\section{The $1/f$ spectrum of fluctuators with log-uniform switching rates}

\subsection{Premises and conventions}

Let $\epsilon(t)$ be the deviation of an energy level of a quantum dot from its mean value, treated as a classical random process. Four premises define the model.

\begin{enumerate}
\item[(P1)] The level couples linearly to $N$ fluctuators. Fluctuator $i$ has a state $n_i(t)$, equal to $0$ or $1$, and shifts the level by $\delta_i$ when it goes from $0$ to $1$, so that
\begin{equation}
\epsilon(t)=\sum_{i=1}^{N}x_i(t),\qquad x_i(t)=\delta_i\,\bigl[n_i(t)-\langle n_i\rangle\bigr].
\label{eq:sum}
\end{equation}
\item[(P2)] Each $n_i(t)$ is a stationary Markov process with constant positive transition rates, $w_{i+}$ for $0\to1$ and $w_{i-}$ for $1\to0$. The switching rate of the fluctuator is defined as their sum, $\Gamma_i=w_{i+}+w_{i-}$.
\item[(P3)] At given rates the fluctuators switch independently of one another, and each has the same variance $\langle x_i^2\rangle=s^2$, whatever its rate.
\item[(P4)] The rates $\Gamma_i$ are fixed in time. They are drawn independently from a probability density that is proportional to $1/\Gamma$ for $\Gamma_1\le\Gamma\le\Gamma_2$ and zero elsewhere, with $0<\Gamma_1<\Gamma_2<\infty$.
\end{enumerate}

Two averages occur. Angle brackets denote the average over switching histories at fixed rates, which describes one device. An overbar denotes the average over the rates, which describes an ensemble of devices.

The correlation function is $C(t)=\langle\epsilon(t)\epsilon(0)\rangle$. The two-sided spectrum, a function of the angular frequency $\omega$, is defined by the Wiener--Khinchin pair
\begin{equation}
S(\omega)=\int_{-\infty}^{\infty}C(t)\,e^{i\omega t}\,dt,\qquad
C(t)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S(\omega)\,e^{-i\omega t}.
\label{eq:wk}
\end{equation}
Stationarity gives $C(-t)=\langle\epsilon(0)\epsilon(t)\rangle$, and this equals $C(t)$ because classical variables commute. Hence $S$ is real and even. The one-sided spectrum in the ordinary frequency $f=\omega/2\pi>0$ collects both signs of $\omega$:
\begin{equation}
S_+(f)=2S(2\pi f),\qquad \langle\epsilon^2\rangle=\int_0^\infty S_+(f)\,df .
\label{eq:onesided}
\end{equation}

\subsection{One fluctuator}

Consider one fluctuator and drop its index. By (P2) the probability $P(t)$ of the state $n=1$ obeys the master equation
\begin{equation}
\frac{dP}{dt}=w_+(1-P)-w_-P=-\Gamma\,(P-q),\qquad q=\frac{w_+}{\Gamma}.
\label{eq:master}
\end{equation}
Its solution for $t\ge0$ is
\begin{equation}
P(t)=q+\bigl[P(0)-q\bigr]e^{-\Gamma t},
\label{eq:relax}
\end{equation}
so the stationary occupation is $\langle n\rangle=q$.

The product $n(t)n(0)$ equals one if the fluctuator is in state $1$ at both times and vanishes otherwise. Its average is therefore the probability $q$ of state $1$ at time zero, multiplied by the conditional probability of state $1$ at time $t$. By the Markov property the latter is Eq.~\eqref{eq:relax} with $P(0)=1$, which gives
\begin{equation}
\langle n(t)n(0)\rangle=q\bigl[q+(1-q)e^{-\Gamma t}\bigr],\qquad t\ge0 .
\end{equation}
Subtracting $\langle n\rangle^2=q^2$, multiplying by $\delta^2$ and extending to negative times by evenness yields
\begin{equation}
\langle x(t)x(0)\rangle=s^2e^{-\Gamma|t|},\qquad s^2=\delta^2q(1-q).
\label{eq:corr}
\end{equation}
The step $\delta$ and the occupation $q$ enter through the single combination $s^2$. Premise (P3) thus admits fluctuators with different steps and occupations, provided this combination is the same for all. For a symmetric fluctuator, with $w_+=w_-=w$, one has $q=1/2$, $s=|\delta|/2$ and $\Gamma=2w$.

The spectrum $\ell(\omega;\Gamma)$ of one fluctuator follows from Eq.~\eqref{eq:wk} on splitting the time integral at $t=0$:
\begin{equation}
\ell(\omega;\Gamma)=s^2\left[\frac{1}{\Gamma-i\omega}+\frac{1}{\Gamma+i\omega}\right]
=\frac{2s^2\Gamma}{\Gamma^2+\omega^2}.
\label{eq:lorentz}
\end{equation}
This Lorentzian has half width $\Gamma$ at half maximum. Its total weight is independent of the rate:
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\ell(\omega;\Gamma)
=\frac{s^2}{\pi}\left[\arctan\frac{\omega}{\Gamma}\right]_{-\infty}^{\infty}=s^2 .
\label{eq:weight}
\end{equation}

\subsection{Sum over fluctuators and average over rates}

Inserting Eq.~\eqref{eq:sum} into $C(t)$ produces a double sum over fluctuators. For $i\ne j$, independence (P3) factorises the average, $\langle x_i(t)x_j(0)\rangle=\langle x_i\rangle\langle x_j\rangle$, and this vanishes because each $x_i$ has zero mean. The diagonal terms remain, so the spectrum of one device is
\begin{equation}
S(\omega)=\sum_{i=1}^{N}\ell(\omega;\Gamma_i).
\label{eq:device}
\end{equation}

The integral of $1/\Gamma$ from $\Gamma_1$ to $\Gamma_2$ is $\ln(\Gamma_2/\Gamma_1)$. The normalised density of (P4) is therefore
\begin{equation}
p(\Gamma)=\frac{1}{L\,\Gamma},\qquad L=\ln\frac{\Gamma_2}{\Gamma_1},\qquad \Gamma_1\le\Gamma\le\Gamma_2 .
\label{eq:density}
\end{equation}
Since $p(\Gamma)\,d\Gamma=d(\ln\Gamma)/L$, the logarithm of the rate is uniformly distributed. Each decade of rates inside the range holds on average $\nu=(N/L)\ln 10$ fluctuators.

A sufficient condition for Eq.~\eqref{eq:density} is that the rate depend exponentially on a uniformly distributed quantity. Let $\Gamma=\Gamma_0e^{-\lambda}$, with a common prefactor $\Gamma_0$ and with $\lambda$ uniform on an interval of length $\Delta\lambda$. The change of variables gives
\begin{equation}
p(\Gamma)=\frac{1}{\Delta\lambda}\left|\frac{d\lambda}{d\Gamma}\right|=\frac{1}{\Delta\lambda\,\Gamma},
\end{equation}
which is Eq.~\eqref{eq:density} with $L=\Delta\lambda$. This covers an activated rate, where $\lambda$ is a barrier height divided by $k_BT$, and a tunnelling rate, where $\lambda$ is proportional to a barrier width, if the height or the width is uniformly distributed.

All $N$ terms of Eq.~\eqref{eq:device} have the same average over $p(\Gamma)$. In that average the factor $\Gamma$ in the numerator of the Lorentzian cancels the factor $1/\Gamma$ of the density:
\begin{equation}
\overline{S}(\omega)=N\int_{\Gamma_1}^{\Gamma_2}p(\Gamma)\,\ell(\omega;\Gamma)\,d\Gamma
=\frac{2Ns^2}{L}\int_{\Gamma_1}^{\Gamma_2}\frac{d\Gamma}{\Gamma^2+\omega^2}.
\label{eq:integral}
\end{equation}
For $\omega\ne0$ the integrand has the antiderivative $|\omega|^{-1}\arctan(\Gamma/|\omega|)$, so that
\begin{equation}
\overline{S}(\omega)=\frac{2Ns^2}{L\,|\omega|}\,\Phi(\omega),\qquad
\Phi(\omega)=\arctan\frac{\Gamma_2}{|\omega|}-\arctan\frac{\Gamma_1}{|\omega|}.
\label{eq:closed}
\end{equation}
Equation~\eqref{eq:closed} follows from (P1)--(P4) with no further approximation, for any $N$ and any ratio $\Gamma_2/\Gamma_1$.

\subsection{The three frequency ranges}

\paragraph{Between the cut-offs.}
For $z>0$ the identity $\arctan z=\pi/2-\arctan(1/z)$ holds. Applied to the first term of $\Phi$, it turns Eq.~\eqref{eq:closed} into
\begin{equation}
\overline{S}(\omega)=\frac{\pi Ns^2}{L\,|\omega|}\bigl[1-\eta(\omega)\bigr],\qquad
\eta(\omega)=\frac{2}{\pi}\left[\arctan\frac{\Gamma_1}{|\omega|}+\arctan\frac{|\omega|}{\Gamma_2}\right].
\label{eq:eta}
\end{equation}
The arctangent vanishes at zero and its derivative lies between zero and one for $z>0$, so $0<\arctan z<z$. This bounds the correction:
\begin{equation}
0<\eta(\omega)<\frac{2}{\pi}\left(\frac{\Gamma_1}{|\omega|}+\frac{|\omega|}{\Gamma_2}\right).
\label{eq:etabound}
\end{equation}
Both terms of the bound are small when $|\omega|$ lies far from both cut-offs, which requires $\Gamma_2\gg\Gamma_1$. In that window
\begin{equation}
\boxed{\;\overline{S}(\omega)\simeq\frac{\pi Ns^2}{|\omega|\,\ln(\Gamma_2/\Gamma_1)},\qquad \Gamma_1\ll|\omega|\ll\Gamma_2 .\;}
\label{eq:main}
\end{equation}
The mean spectrum lies below this asymptote by the fraction $\eta$. With Eq.~\eqref{eq:onesided} the factor $\pi$ cancels, and the one-sided form is
\begin{equation}
\overline{S}_+(f)\simeq\frac{A}{f},\qquad A=\frac{Ns^2}{L}=\frac{\nu s^2}{\ln 10}.
\label{eq:amplitude}
\end{equation}
The amplitude $A$ is fixed by the variance of one fluctuator and the number of fluctuators per decade of rates. Extending the range of rates at fixed $\nu$ and $s$ widens the window and leaves $A$ unchanged.

The rates that carry the noise at a given frequency are identified by the substitution $u=\ln(\Gamma/|\omega|)$. It gives $\ell=s^2/(|\omega|\cosh u)$ and
\begin{equation}
\overline{S}(\omega)=\frac{A}{|\omega|}\int_{\ln(\Gamma_1/|\omega|)}^{\ln(\Gamma_2/|\omega|)}\frac{du}{\cosh u}.
\label{eq:sech}
\end{equation}
The integrand peaks at $\Gamma=|\omega|$ and has the antiderivative $2\arctan e^u$. Its integral over the whole axis is $\pi$, the factor in Eq.~\eqref{eq:main}. Rates between $|\omega|/k$ and $k|\omega|$, with $k>1$ and both limits inside the range of rates, supply the fraction $(2/\pi)[\arctan k-\arctan(1/k)]$ of the asymptote. For $k=10$ this is $87.3\,\%$. A change of frequency shifts the peak along the axis of $\ln\Gamma$, where the density of fluctuators is constant, so the frequency dependence inside the window comes from the prefactor $1/|\omega|$.

\paragraph{Below the lower cut-off.}
Write the integrand of Eq.~\eqref{eq:integral} as $\Gamma^{-2}(1+\omega^2/\Gamma^2)^{-1}$. Over the range of integration the second factor lies between $(1+\omega^2/\Gamma_1^2)^{-1}$ and one. Integrating $\Gamma^{-2}$ then gives
\begin{equation}
\frac{S_0}{1+\omega^2/\Gamma_1^2}\le\overline{S}(\omega)\le S_0,\qquad
S_0=A\left(\frac{2}{\Gamma_1}-\frac{2}{\Gamma_2}\right).
\label{eq:low}
\end{equation}
For $|\omega|\ll\Gamma_1$ the spectrum is flat at the value $S_0$, with a relative deviation of at most $\omega^2/\Gamma_1^2$.

\paragraph{Above the upper cut-off.}
Write the same integrand as $\omega^{-2}(1+\Gamma^2/\omega^2)^{-1}$. The second factor now lies between $(1+\Gamma_2^2/\omega^2)^{-1}$ and one, so
\begin{equation}
\frac{S_\infty(\omega)}{1+\Gamma_2^2/\omega^2}\le\overline{S}(\omega)\le S_\infty(\omega),\qquad
S_\infty(\omega)=\frac{2(\Gamma_2-\Gamma_1)A}{\omega^2}.
\label{eq:high}
\end{equation}
For $|\omega|\gg\Gamma_2$ the spectrum falls as $1/\omega^2$, with a relative deviation from $S_\infty$ of at most $\Gamma_2^2/\omega^2$.

\paragraph{Crossovers and local exponent.}
Equating the asymptote $\pi A/|\omega|$ to $S_0$ and to $S_\infty$ locates the two crossovers,
\begin{equation}
\omega_{\mathrm{lo}}=\frac{\pi}{2}\,\frac{\Gamma_1\Gamma_2}{\Gamma_2-\Gamma_1},\qquad
\omega_{\mathrm{hi}}=\frac{2}{\pi}\,(\Gamma_2-\Gamma_1).
\label{eq:cross}
\end{equation}
For $\Gamma_2\gg\Gamma_1$ they reduce to $\pi\Gamma_1/2$ and $2\Gamma_2/\pi$. The passage through the three ranges is described by the local exponent $\beta=-d\ln\overline{S}/d\ln\omega$, defined for $\omega>0$. The derivative of $\arctan(\Gamma/\omega)$ with respect to $\omega$ is $-\Gamma/(\Gamma^2+\omega^2)$, so Eq.~\eqref{eq:closed} gives
\begin{equation}
\beta(\omega)=1+\frac{1}{\Phi(\omega)}\left[\frac{\omega\Gamma_2}{\Gamma_2^2+\omega^2}-\frac{\omega\Gamma_1}{\Gamma_1^2+\omega^2}\right].
\label{eq:beta}
\end{equation}
The ratio of the bracket to $\Phi$ tends to $-1$ as $\omega\to0$ and to $+1$ as $\omega\to\infty$, so $\beta\to0$ and $\beta\to2$, respectively. At $\omega=\sqrt{\Gamma_1\Gamma_2}$ both terms in the bracket equal $\omega/(\Gamma_1+\Gamma_2)$, and $\beta=1$.

\subsection{Total variance and variance in a band}

By Eqs.~\eqref{eq:weight} and \eqref{eq:device} each device has the variance $Ns^2$, whatever its rates. The Lorentzians are positive, so the integration over frequency and the average over rates may be interchanged, and
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\overline{S}(\omega)=Ns^2 .
\label{eq:sumrule}
\end{equation}
The integral of the asymptote \eqref{eq:main} diverges logarithmically at both ends. The plateau \eqref{eq:low} and the tail \eqref{eq:high} make the integral of the full spectrum finite.

Define the mean variance in a band $f_a\le f\le f_b$ as the integral of $\overline{S}_+$ over that band, and put $\omega_{a,b}=2\pi f_{a,b}$. Equation~\eqref{eq:eta} gives $\overline{S}_+(f)=A(1-\eta)/f$, and therefore
\begin{equation}
\sigma_{ab}^2=\int_{f_a}^{f_b}\overline{S}_+(f)\,df=A\left[\ln\frac{f_b}{f_a}-D\right],\qquad
D=\int_{\omega_a}^{\omega_b}\eta(\omega)\,\frac{d\omega}{\omega}.
\label{eq:band}
\end{equation}
Integrating the bound \eqref{eq:etabound} term by term yields
\begin{equation}
0<D<\frac{2}{\pi}\left[\Gamma_1\left(\frac{1}{\omega_a}-\frac{1}{\omega_b}\right)+\frac{\omega_b-\omega_a}{\Gamma_2}\right].
\label{eq:dbound}
\end{equation}
For a band well inside the window $D$ is small, and each decade of frequency carries the variance $A\ln 10=\nu s^2$. This is the variance of the fluctuators that lie, on average, in one decade of rates.

\subsection{Scatter between devices}

Equation~\eqref{eq:main} describes the ensemble mean, whereas one device has the finite sum \eqref{eq:device} as its spectrum. By (P4) the terms of that sum are independent and identically distributed at each $\omega$. Their variances over the ensemble therefore add:
\begin{equation}
\overline{S^2}-(\overline{S})^2=N\left[\overline{\ell^2}-(\overline{\ell})^2\right].
\label{eq:varsum}
\end{equation}
The first moment is $\overline{\ell}=\overline{S}/N=\pi s^2(1-\eta)/(L|\omega|)$. The second moment is
\begin{equation}
\overline{\ell^2}=\frac{4s^4}{L}\int_{\Gamma_1}^{\Gamma_2}\frac{\Gamma\,d\Gamma}{(\Gamma^2+\omega^2)^2}
=\frac{2s^4}{L\,\omega^2}\,B(\omega),
\label{eq:second}
\end{equation}
where the antiderivative $-1/[2(\Gamma^2+\omega^2)]$ has been used and
\begin{equation}
B(\omega)=\frac{\omega^2}{\Gamma_1^2+\omega^2}-\frac{\omega^2}{\Gamma_2^2+\omega^2}.
\end{equation}
Let $r(\omega)$ be the standard deviation of $S(\omega)$ over the ensemble, divided by the mean. Dividing Eq.~\eqref{eq:varsum} by $(\overline{S})^2=N^2(\overline{\ell})^2$ gives
\begin{equation}
r^2(\omega)=\frac{1}{N}\left[\frac{2L}{\pi^2}\,\frac{B(\omega)}{[1-\eta(\omega)]^2}-1\right].
\label{eq:scatter}
\end{equation}
Inside the window $B\to1$ and $\eta\to0$, so the scatter becomes independent of frequency:
\begin{equation}
r^2\simeq\frac{1}{N}\left(\frac{2L}{\pi^2}-1\right)=\frac{2\ln 10}{\pi^2\nu}-\frac{1}{N}.
\label{eq:scatterwindow}
\end{equation}
By Chebyshev's inequality, the probability that $S(\omega)$ of a randomly drawn device differs from $\overline{S}(\omega)$ by more than a fraction $\theta$ of the mean is at most $r^2/\theta^2$. Equation~\eqref{eq:main} thus holds for the ensemble mean under (P1)--(P4) and $\Gamma_1\ll|\omega|\ll\Gamma_2$. It also describes a single device at a given frequency, with high probability, under the further condition $\nu\gg1$.

\subsection{Numerical illustration: a model Si/SiGe dot}

Take a Si/SiGe dot whose level noise is observed from $f_a=1\,\mathrm{mHz}$ to $f_b=100\,\mathrm{kHz}$. The dot is modelled as a point holding one electron in a uniform dielectric without gates. For the dielectric constant the model adopts $\kappa=11.7$, the compiled static value for silicon at room temperature (Ioffe Institute).

Each fluctuator is an electron that hops, with equal rates in both directions, between two sites on a line through the dot. The sites lie at distances $R$ and $R+a$ from the dot, with the assumed values $R=100\,\mathrm{nm}$ and $a=0.1\,\mathrm{nm}$. We further assume $N=100$ fluctuators and the cut-offs $\Gamma_1/2\pi=0.01\,\mathrm{mHz}$ and $\Gamma_2/2\pi=10\,\mathrm{MHz}$. All numbers below are results of this model.

With $e$ the elementary charge, Coulomb's law gives the step of the level,
\begin{equation}
\delta=\frac{e^2}{4\pi\varepsilon_0\kappa}\left(\frac{1}{R}-\frac{1}{R+a}\right)=1.23\,\mu\mathrm{eV}.
\end{equation}
The fluctuators are symmetric, so $s=\delta/2=0.615\,\mu\mathrm{eV}$. The range of rates has $L=27.6$ and holds $\nu=8.33$ fluctuators per decade. Equation~\eqref{eq:amplitude} then gives
\begin{equation}
A=\frac{Ns^2}{L}=1.37\,\mu\mathrm{eV}^2 .
\end{equation}
At $f=1\,\mathrm{Hz}$ the root of the mean one-sided spectrum is $1.17\,\mu\mathrm{eV}/\sqrt{\mathrm{Hz}}$.

Over what range of frequencies does the mean spectrum of the model dot follow $A/f$? The figure compares this asymptote with $\overline{S}_+(f)$ from Eqs.~\eqref{eq:closed} and \eqref{eq:onesided}, for $N=100$, $s=0.615\,\mu\mathrm{eV}$, $\Gamma_1/2\pi=0.01\,\mathrm{mHz}$ and $\Gamma_2/2\pi=10\,\mathrm{MHz}$. The two curves run together between the marked crossovers and part near them: the spectrum levels off at the plateau $2S_0$ below $\omega_{\mathrm{lo}}/2\pi$ and falls as $1/f^2$ above $\omega_{\mathrm{hi}}/2\pi$.

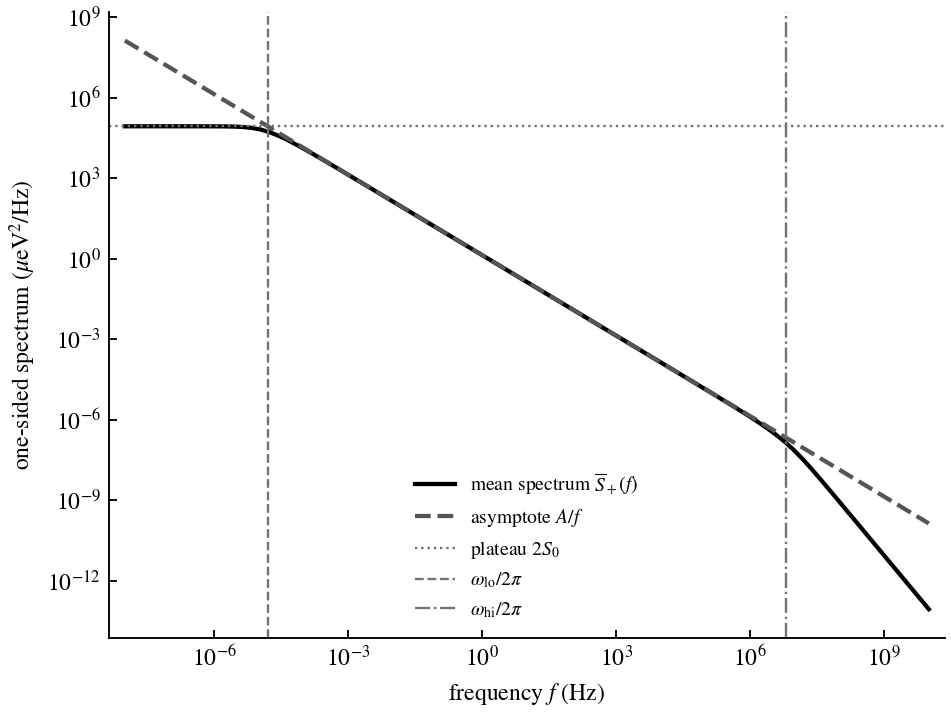

The crossovers \eqref{eq:cross} lie at $\omega_{\mathrm{lo}}/2\pi=0.0157\,\mathrm{mHz}$ and $\omega_{\mathrm{hi}}/2\pi=6.37\,\mathrm{MHz}$, both outside the observed band. The bound \eqref{eq:etabound} is convex in $\omega>0$ and so takes its largest value in the band at an edge. That value is $0.637\,\%$, which limits the deviation of the mean spectrum from $A/f$ throughout the band. Equations~\eqref{eq:closed}, \eqref{eq:eta}, \eqref{eq:beta} and \eqref{eq:scatter} give the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
$f$ & $\overline{S}_+$ ($\mu\mathrm{eV}^2/\mathrm{Hz}$) & $\eta$ (\%) & $\beta$ & $r$ (\%) \\
\hline
$1\,\mathrm{mHz}$ & $1360$ & $0.637$ & $0.9936$ & $21.6$ \\
$1\,\mathrm{Hz}$ & $1.37$ & $6.43 \times 10^{-4}$ & $1.0000$ & $21.4$ \\
$1\,\mathrm{kHz}$ & $0.00137$ & $0.00637$ & $1.0001$ & $21.4$ \\
$100\,\mathrm{kHz}$ & $1.36 \times 10^{-5}$ & $0.637$ & $1.0064$ & $21.6$ \\
\hline
\end{tabular}
\end{center}

The band has $\ln(f_b/f_a)=18.4$, and integration of $\eta$ gives $D=0.0127$. By Eq.~\eqref{eq:band} the root-mean-square level fluctuation in the band is $\sigma_{ab}=5.02\,\mu\mathrm{eV}$. The total from Eq.~\eqref{eq:sumrule} is $s\sqrt{N}=6.15\,\mu\mathrm{eV}$, so the band contains $66.6\,\%$ of the variance.

Equation~\eqref{eq:scatterwindow} gives a scatter between devices of $r=21.4\,\%$. At each tabulated frequency $r$ is more than ten times $\eta$. At these frequencies the root-mean-square departure of a single model dot from $A/f$ is therefore dominated by the finite number of its fluctuators.